# The minimax M-estimator of location for contaminated normal readings

## Problem

Repeated readings of an unknown offset have normal errors of known standard deviation, except that a fraction $\varepsilon$ of the errors comes from an unknown symmetric distribution. Find the M-estimator of the offset whose largest asymptotic variance over all such contaminations is smallest, and prove that it has this property. Apply it to overlay readings from a set of alignment marks of which 5 percent are damaged.

## Premises and conventions

The standard normal density and distribution function are

$$\varphi(z)=\frac{e^{-z^2/2}}{\sqrt{2\pi}},\qquad \Phi(z)=\int_{-\infty}^{z}\varphi(y)\,dy ,$$

so that $\varphi'(z)=-z\varphi(z)$ and $\Phi(-z)=1-\Phi(z)$. The symbol $E_F$ denotes expectation when $Z$ has the distribution $F$.

**P1. Readings.** The readings are $X_i=\theta+\sigma Z_i$ for $i=1,\dots,n$. The location $\theta$ is unknown and the scale $\sigma>0$ is known. The standardised errors $Z_i$ are independent and have a common distribution $F$.

**P2. Contamination.** For a known fraction $0<\varepsilon<1$, the distribution $F$ belongs to the class

$$\mathcal P_\varepsilon=\{(1-\varepsilon)\Phi+\varepsilon H:\ H \text{ is a distribution symmetric about } 0\}.$$

The contaminating distribution $H$ may have atoms and need not have moments. Every member of the class is symmetric about zero.

**P3. Estimators.** An M-estimator $\hat\theta_n$ is a root of

$$\sum_{i=1}^{n}\psi\!\left(\frac{X_i-\hat\theta_n}{\sigma}\right)=0. \tag{1}$$

The score $\psi$ is odd, nondecreasing and not identically zero. It satisfies a Lipschitz condition $|\psi(z)-\psi(y)|\le L|z-y|$, and it is continuously differentiable apart from finitely many corners, at which it has one-sided slopes. At a corner, $\psi'$ means the average of the two one-sided slopes. Such a score is called admissible. Multiplying $\psi$ by a positive constant leaves the estimator unchanged.

**P4. Criterion.** The asymptotic variance $V(\psi,F)$ is the variance of the normal limit law of $\sqrt n\,(\hat\theta_n-\theta)/\sigma$. By convention $V=\infty$ when $E_F\psi^2$ is infinite. A score is minimax if it minimises the supremum of $V(\psi,F)$ over $F\in\mathcal P_\varepsilon$.

## Solution

### (a) The asymptotic variance of an M-estimator

Define

$$A(\psi,F)=E_F\,\psi(Z)^2,\qquad B(\psi,F)=E_F\,\psi'(Z),$$

and suppose that $A$ is finite. An admissible score is nonzero on a set of positive length and has positive slope on a set of positive length. The normal part of $F$ gives positive probability to both sets, so $A>0$ and $B>0$.

**Reduction to a sum of independent terms.** Put

$$T_n=\frac{\hat\theta_n-\theta}{\sigma},\qquad S_n(t)=\sum_{i=1}^n\psi(Z_i-t).$$

Equation (1) reads $S_n(T_n)=0$. The function $S_n$ is continuous and nonincreasing. It is nonnegative at the smallest $Z_i$ and nonpositive at the largest, so a root exists. For any choice of root, $S_n(t)<0$ implies $T_n\le t$, and $T_n\le t$ implies $S_n(t)\le0$. Hence

$$P\big(S_n(t)<0\big)\le P(T_n\le t)\le P\big(S_n(t)\le 0\big). \tag{2}$$

**The mean of one term.** Let $\lambda(t)=E_F\,\psi(Z-t)$. Since $Z$ and $-Z$ have the same distribution and $\psi$ is odd, $\lambda(t)=-E_F\,\psi(Z+t)$. In particular $\lambda(0)=0$. Averaging the two expressions for $\lambda(t)$ gives

$$\frac{\lambda(t)}{t}=-E_F\,\frac{\psi(Z+t)-\psi(Z-t)}{2t}\ \longrightarrow\ -B\qquad (t\to0).$$

The limit follows by dominated convergence: the quotient is bounded by $L$ and tends to $\psi'(Z)$ at every point, corners included, by the convention of P3.

**The limit law.** Fix $y$, set $t=y/\sqrt n$, and split the sum as

$$\frac{S_n(t)}{\sqrt n}=\frac{S_n(0)}{\sqrt n}+\sqrt n\,\lambda(t)+R_n,$$

$$R_n=\frac1{\sqrt n}\sum_{i=1}^n\big[\psi(Z_i-t)-\psi(Z_i)-\lambda(t)\big].$$

The first term is a normalised sum of independent, identically distributed variables of mean zero and variance $A$. By the central limit theorem it tends in distribution to $N(0,A)$. The second term tends to $-By$. The remainder has mean zero and variance at most $L^2t^2=L^2y^2/n$, so it tends to zero in probability by Chebyshev's inequality.

By Slutsky's theorem, $S_n(t)/\sqrt n$ tends in distribution to $N(-By,A)$. This law is continuous, so both outer members of (2) have the same limit, and

$$P\big(\sqrt n\,T_n\le y\big)\longrightarrow\Phi\!\left(\frac{By}{\sqrt A}\right).$$

The estimator is therefore consistent and asymptotically normal, with

$$V(\psi,F)=\frac{A}{B^2}=\frac{E_F\,\psi(Z)^2}{\big[E_F\,\psi'(Z)\big]^2}. \tag{3}$$

### (b) A lower bound that holds for every score

Call a density $f$ regular if it is positive and continuously differentiable, if $|z|f(z)\to0$ as $|z|\to\infty$, and if its Fisher information for location,

$$I(f)=\int_{-\infty}^{\infty}\left(\frac{f'}{f}\right)^2 f\,dz ,$$

is finite. Let $F\in\mathcal P_\varepsilon$ have a regular density, and let $A$ be finite. Integrate $B$ by parts. The boundary terms vanish because $|\psi(z)|\le L|z|$, which leaves

$$B=\int_{-\infty}^{\infty}\psi' f\,dz=\int_{-\infty}^{\infty}\psi\left(-\frac{f'}{f}\right)f\,dz .$$

The Cauchy–Schwarz inequality with weight $f$ gives $B^2\le A\,I(f)$. With (3), this is

$$V(\psi,F)\ge\frac1{I(f)}. \tag{4}$$

Equality holds if and only if $\psi$ is proportional to $-f'/f$. When $A$ is infinite, (4) holds by the convention of P4.

Each regular member of the class thus supplies a lower bound on the worst variance of every M-estimator with an admissible score. The problem is solved once we have a score and a regular density for which the worst variance of the score equals the bound supplied by the density.

### (c) The worst variance of a clipped score

For a clipping level $c>0$, define the admissible score

$$\psi_c(z)=\max\{-c,\ \min(c,z)\}.$$

It equals $z$ for $|z|\le c$ and $c\,\operatorname{sign}z$ beyond. Its slope is $1$ for $|z|<c$, is $0$ for $|z|>c$, and counts as $1/2$ at the two corners.

**Normal part.** The mean slope under $\Phi$ is

$$b(c)=E_\Phi\,\psi_c'=1-2\Phi(-c).$$

Integration by parts with $z\varphi=-\varphi'$ gives

$$\int_{-c}^{c}z^2\varphi(z)\,dz=b(c)-2c\,\varphi(c). \tag{5}$$

The two tails, on which $\psi_c^2=c^2$, add $2c^2\Phi(-c)$. The mean square under $\Phi$ is therefore

$$a(c)=E_\Phi\,\psi_c^2=b(c)-2c\,\varphi(c)+2c^2\Phi(-c)=b(c)-c^2g(c), \tag{6}$$

where

$$g(c)=\frac{2\varphi(c)}{c}-2\Phi(-c).$$

**Contaminating part.** At every point $\psi_c^2\le c^2$ and $\psi_c'\ge0$. For any $H$ it follows that

$$A(\psi_c,F)=(1-\varepsilon)a(c)+\varepsilon E_H\psi_c^2\le(1-\varepsilon)a(c)+\varepsilon c^2,$$

$$B(\psi_c,F)=(1-\varepsilon)b(c)+\varepsilon E_H\psi_c'\ge(1-\varepsilon)b(c).$$

Both inequalities become equalities when $H$ puts all its mass in $|z|>c$. Such an $H$ makes the numerator of (3) largest and its denominator smallest at the same time. The supremum over the class is therefore attained, and it is

$$W(c)=\max_{F\in\mathcal P_\varepsilon}V(\psi_c,F)=\frac{(1-\varepsilon)a(c)+\varepsilon c^2}{(1-\varepsilon)^2b(c)^2}.$$

Substituting (6) puts this in the form

$$W(c)=\frac{(1-\varepsilon)b(c)+c^2D(c)}{(1-\varepsilon)^2b(c)^2},\qquad D(c)=\varepsilon-(1-\varepsilon)g(c). \tag{7}$$

### (d) The least favourable distribution

**A trial form.** The bound (4) is strongest for the density of smallest information. A symmetric probability density belongs to the class if and only if $f\ge(1-\varepsilon)\varphi$ almost everywhere, since $[f-(1-\varepsilon)\varphi]/\varepsilon$ then serves as the density of $H$.

Write $f=u^2$, so that $I=4\int u'^2\,dz$ and $\int u^2\,dz=1$. On an interval where $f$ lies strictly above $(1-\varepsilon)\varphi$, small variations of either sign are allowed. The Euler–Lagrange equation there is $u''=\mu u$, with $\mu$ a constant multiplier for the normalisation. On a half-line, a nonzero square-integrable solution is a decaying exponential, for which $-f'/f$ is constant. On an interval where $f=(1-\varepsilon)\varphi$, we have instead $-f'/f=z$.

We therefore try a normal centre $|z|\le k$ joined to exponential tails. Continuity of $f$ fixes the height of the tails, and continuity of $f'/f$ fixes their decay rate at $k$:

$$f_0(z)=\begin{cases}(1-\varepsilon)\,\varphi(z), & |z|\le k,\\[2pt] (1-\varepsilon)\,\varphi(k)\,e^{-k(|z|-k)}, & |z|>k.\end{cases} \tag{8}$$

Differentiating the logarithm on each piece gives

$$-\frac{f_0'(z)}{f_0(z)}=\psi_k(z). \tag{9}$$

The remaining steps verify that this trial form has the required properties.

**Normalisation.** The centre has mass $(1-\varepsilon)[1-2\Phi(-k)]$. Each tail has mass

$$(1-\varepsilon)\varphi(k)\int_k^\infty e^{-k(z-k)}\,dz=(1-\varepsilon)\frac{\varphi(k)}{k}.$$

The total mass is thus $(1-\varepsilon)[1+g(k)]$. It equals one when $g(k)=1/(1-\varepsilon)-1$, that is, when

$$\frac{2\varphi(k)}{k}-2\Phi(-k)=\frac{\varepsilon}{1-\varepsilon}. \tag{10}$$

**Existence and uniqueness of the root.** The derivative of $g$ is

$$g'(c)=-2\varphi(c)-\frac{2\varphi(c)}{c^2}+2\varphi(c)=-\frac{2\varphi(c)}{c^2}<0. \tag{11}$$

Also $g(c)\to\infty$ as $c\to0$, and $g(c)\to0$ as $c\to\infty$. The continuous function $g$ therefore takes each positive value once, and (10) has a unique positive root for each $\varepsilon$ between $0$ and $1$. The right side of (10) increases with $\varepsilon$, so $k$ decreases as the contamination grows. It tends to infinity as $\varepsilon\to0$ and to zero as $\varepsilon\to1$.

**Membership of the class.** Completing the square in the exponent gives

$$\varphi(k)\,e^{-k(|z|-k)}=\varphi(z)\,e^{(|z|-k)^2/2}.$$

Hence $f_0=(1-\varepsilon)\varphi+\varepsilon h_0$, where $h_0=0$ for $|z|\le k$ and

$$h_0(z)=\frac{1-\varepsilon}{\varepsilon}\,\varphi(z)\left[e^{(|z|-k)^2/2}-1\right]\qquad\text{for } |z|>k .$$

This function is symmetric and nonnegative. Its integral is one, because $f_0$ and $\varphi$ both integrate to one. The distribution $F_0$ with density $f_0$ therefore belongs to $\mathcal P_\varepsilon$, and its contaminating part lies wholly in $|z|>k$.

**Information.** The density $f_0$ is positive, is continuously differentiable by (9), and decays exponentially. By (9) its information is $A(\psi_k,F_0)$. Since the contamination lies beyond $k$, this equals the numerator of (7) at $c=k$. Equation (10) states that $D(k)=0$, so

$$I(f_0)=(1-\varepsilon)\,b(k). \tag{12}$$

This is finite, so $f_0$ is regular and (4) applies to it.

### (e) The minimax theorem

Setting $c=k$ and $D(k)=0$ in (7), and comparing with (12), gives

$$W(k)=\frac{1}{(1-\varepsilon)b(k)}=\frac1{I(f_0)}\equiv V^*.$$

By part (c), no member of the class gives $\psi_k$ a variance above $V^*$, and $F_0$ attains this value. By part (b), no admissible score has a variance below $V^*$ at $F_0$. Together these statements are the saddle-point inequalities

$$V(\psi_k,F)\ \le\ V(\psi_k,F_0)=V^*\ \le\ V(\psi,F_0), \tag{13}$$

valid for every $F\in\mathcal P_\varepsilon$ and every admissible $\psi$. It follows that

$$\sup_F V(\psi,F)\ \ge\ V(\psi,F_0)\ \ge\ V^*=\sup_F V(\psi_k,F),$$

so $\psi_k$ is minimax.

If another admissible score is also minimax, its variance at $F_0$ is at most $V^*$, and by (13) it equals $V^*$. This is the case of equality in (4), so that score is a positive multiple of $-f_0'/f_0=\psi_k$ and defines the same estimator.

**Result.** Under P1 to P4, the minimax M-estimator is Huber's estimator, which clips the standardised residuals at $\pm k$:

$$\boxed{\ \sum_{i=1}^n\psi_k\!\left(\frac{X_i-\hat\theta_n}{\sigma}\right)=0,\qquad \frac{2\varphi(k)}{k}-2\Phi(-k)=\frac{\varepsilon}{1-\varepsilon}\ }$$

Its largest asymptotic variance over the class is

$$\boxed{\ V^*=\frac{1}{(1-\varepsilon)\,[1-2\Phi(-k)]}\ } \tag{14}$$

Three consequences follow.

1. For any regular density $f$ in the class, (4) and (13) give $1/I(f)\le V(\psi_k,F)\le1/I(f_0)$. Thus $f_0$ has the smallest information among them.
2. By (9), the estimating equation is the likelihood equation for the density $f_0$. Since $\psi_k$ is nondecreasing, $\ln f_0$ is concave, and the minimax estimator is the maximum-likelihood estimator for the least favourable distribution.
3. A contamination $H$ of smaller fraction $\varepsilon'<\varepsilon$ can be written as a contamination of fraction $\varepsilon$ by the symmetric distribution $[(\varepsilon-\varepsilon')\Phi+\varepsilon'H]/\varepsilon$. The bound $V\le V^*$ therefore holds whenever the contaminated fraction is at most $\varepsilon$.

### (f) Direct check, and comparison with the mean and the median

**Minimising over the clipping level.** Let $N(c)=(1-\varepsilon)b+c^2D$ be the numerator of (7). We have $b'=2\varphi(c)$, and (11) gives $D'=2(1-\varepsilon)\varphi(c)/c^2$. Hence $N'=4(1-\varepsilon)\varphi(c)+2cD$. In the combination $N'b-2Nb'$ the terms without $D$ cancel, and

$$W'(c)=\frac{N'b-2Nb'}{(1-\varepsilon)^2b^3}=\frac{2c\,D(c)\,[\,b(c)-2c\,\varphi(c)\,]}{(1-\varepsilon)^2\,b(c)^3}.$$

The square bracket is positive by (5), so $W'$ has the sign of $D$. The function $D$ increases and vanishes at $k$. Thus $W$ falls for $c<k$ and rises for $c>k$, which recovers (10) as the condition for the best clipping level.

**The mean.** The score $\psi(z)=z$ gives the sample mean. Here $B=1$, and

$$V_{\rm mean}=1-\varepsilon+\varepsilon E_HZ^2. \tag{15}$$

The second moment of $H$ can be arbitrarily large, so the worst variance of the mean is infinite.

**The median.** The sample median corresponds to $\psi(z)=\operatorname{sign}z$, which has a jump and needs its own check of part (a). Take $F$ to have a density $f$ that is continuous near zero. For small $t$, the inequalities (2) still hold, because no reading falls on $t$ with probability one. Now $A=1$ and $\lambda(t)=1-2F(t)$, so the slope $-\lambda'(0)=2f(0)$ takes the place of $B$. The remainder has variance at most $4|F(t)-F(0)|$, which tends to zero. The argument of part (a) then gives

$$V_{\rm med}=\frac1{4f(0)^2}\le\frac{\pi}{2(1-\varepsilon)^2}, \tag{16}$$

where the inequality uses $f(0)\ge(1-\varepsilon)\varphi(0)$. Equality holds at $F_0$.

As $c\to0$, we have $a(c)/c^2\to1$ and $b(c)/c\to2\varphi(0)$, so the right side of (16) is the limit of $W(c)$. Since $W$ falls between $0$ and $k$, the worst variance of the median exceeds $V^*$.

### (g) Numerical illustration: overlay with damaged marks

**Model.** An overlay offset $\theta$ along one axis is read at $n=$ 20 alignment marks. Each mark is damaged, independently of the others, with probability $\varepsilon=$ 0.05. Sound marks are assumed to give normal errors with standard deviation $\sigma=$ 0.8 nm. Damaged marks are assumed to give errors symmetric about zero. The results below are those of this model.

**Clipping level.** The right side of (10) is 0.05263, and the root is $k=$ 1.398. At this root the two terms on the left are $2\varphi(k)/k=$ 0.21463 and $2\Phi(-k)=$ 0.16200. Residuals are therefore clipped at $k\sigma=$ 1.119 nm. With $b(k)=$ 0.8380, equation (14) gives $V^*=$ 1.256.

**Estimate.** Take the following made-up readings, in nm and in increasing order:

1.5, 2.1, 2.2, 2.4, 2.5, 2.6, 2.7, 2.8, 2.9, 3.0, 3.1, 3.2, 3.3, 3.4, 3.5, 3.6, 3.8, 4.0, 4.5, 12.0.

Their mean is 3.455 nm and their median is 3.05 nm.

Suppose that $n_+$ readings lie above the window $\hat\theta_n\pm k\sigma$, that $n_-$ lie below it, and that $m>0$ lie inside it. Multiplied by $\sigma$, equation (1) becomes

$$\sum_{\rm inside}(X_i-\hat\theta_n)+k\sigma\,(n_+-n_-)=0,$$

and therefore

$$\hat\theta_n=\frac1m\left[\sum_{\rm inside}X_i+k\sigma\,(n_+-n_-)\right]. \tag{17}$$

A trial window centred on the median leaves the smallest reading below it and the two largest above it. Thus $n_-=1$, $n_+=2$ and $m=$ 17. The inside readings sum to 51.1 nm, and (17) gives

$\hat\theta_n=$ **3.072 nm**.

The window about this value runs from 1.95 nm to 4.19 nm. It divides the readings in the same way as the trial window, so the value solves (1). The root is unique, because the readings strictly inside the window make the sum in (1) strictly decreasing there. Raising the largest reading further leaves (17) unchanged, whereas the mean moves by $1/n$ of the increase.

**Precision.** Compare the estimators in three cases: no damage, damaged marks with normal errors of standard deviation $\tau\sigma$ for an assumed ratio $\tau=$ 10, and the worst contamination for each estimator.

With no damage, the clipped estimator has $V=a(k)/b(k)^2$. For normal damage, the identity $\psi_k(\tau z)=\tau\,\psi_{k/\tau}(z)$ and equation (3) give

$$V=\frac{(1-\varepsilon)\,a(k)+\varepsilon\tau^2a(k/\tau)}{\big[(1-\varepsilon)\,b(k)+\varepsilon\,b(k/\tau)\big]^2}.$$

In the same case, (15) is used with $E_HZ^2=\tau^2$, and (16) with $f(0)=(1-\varepsilon+\varepsilon/\tau)\,\varphi(0)$. The table lists $V$, followed in brackets by the asymptotic standard error $\sigma\sqrt{V/n}$, which is the standard deviation of the limit law scaled to $n$ readings. The worst case for the median is taken over the distributions covered by (16).

| Estimator | No damage | Normal damage | Worst case |
|---|---|---|---|
| Mean | 1 (0.179 nm) | 5.950 (0.436 nm) | unbounded |
| Median | 1.571 (0.224 nm) | 1.722 (0.235 nm) | 1.740 (0.236 nm) |
| Clipped at $k$ | 1.047 (0.183 nm) | 1.227 (0.198 nm) | 1.256 (0.200 nm) |

With no damage, the asymptotic variance of the clipped estimator exceeds that of the mean by 4.7 percent. With the assumed normal damage, the variance of the mean is 4.85 times that of the clipped estimator. The clipped estimator has a smaller variance than the median in all three columns. The estimated overlay offset is 3.07 nm, with an asymptotic standard error of at most 0.200 nm for every symmetric error distribution of the damaged marks.

The asymptotic variance $V(\psi_c,F)$ is plotted against the clipping level $c$ for the three cases of the table, with $\varepsilon=$ 0.05 and $\tau=$ 10. With no damage it falls steadily towards the value 1 of the mean, whereas the worst case $W(c)$ falls from the median's value 1.740 to its minimum $V^*=$ 1.256 at $k=$ 1.398 and then rises without bound. The minimum is shallow, and near it the curve for normal damage lies only slightly below the worst case.

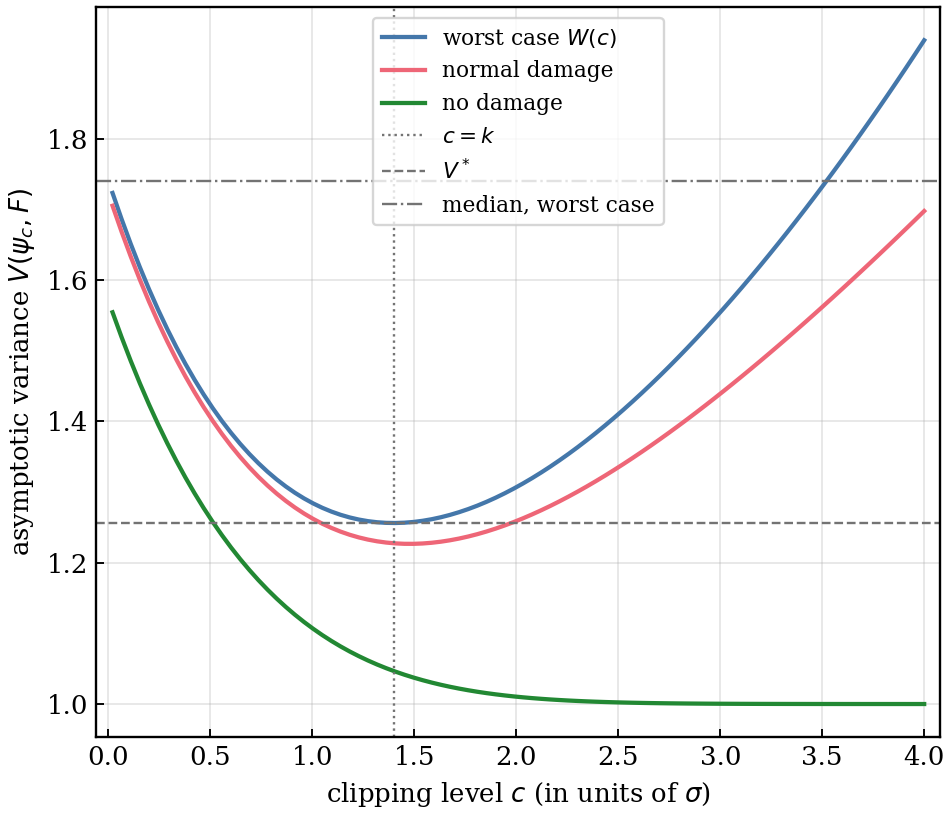

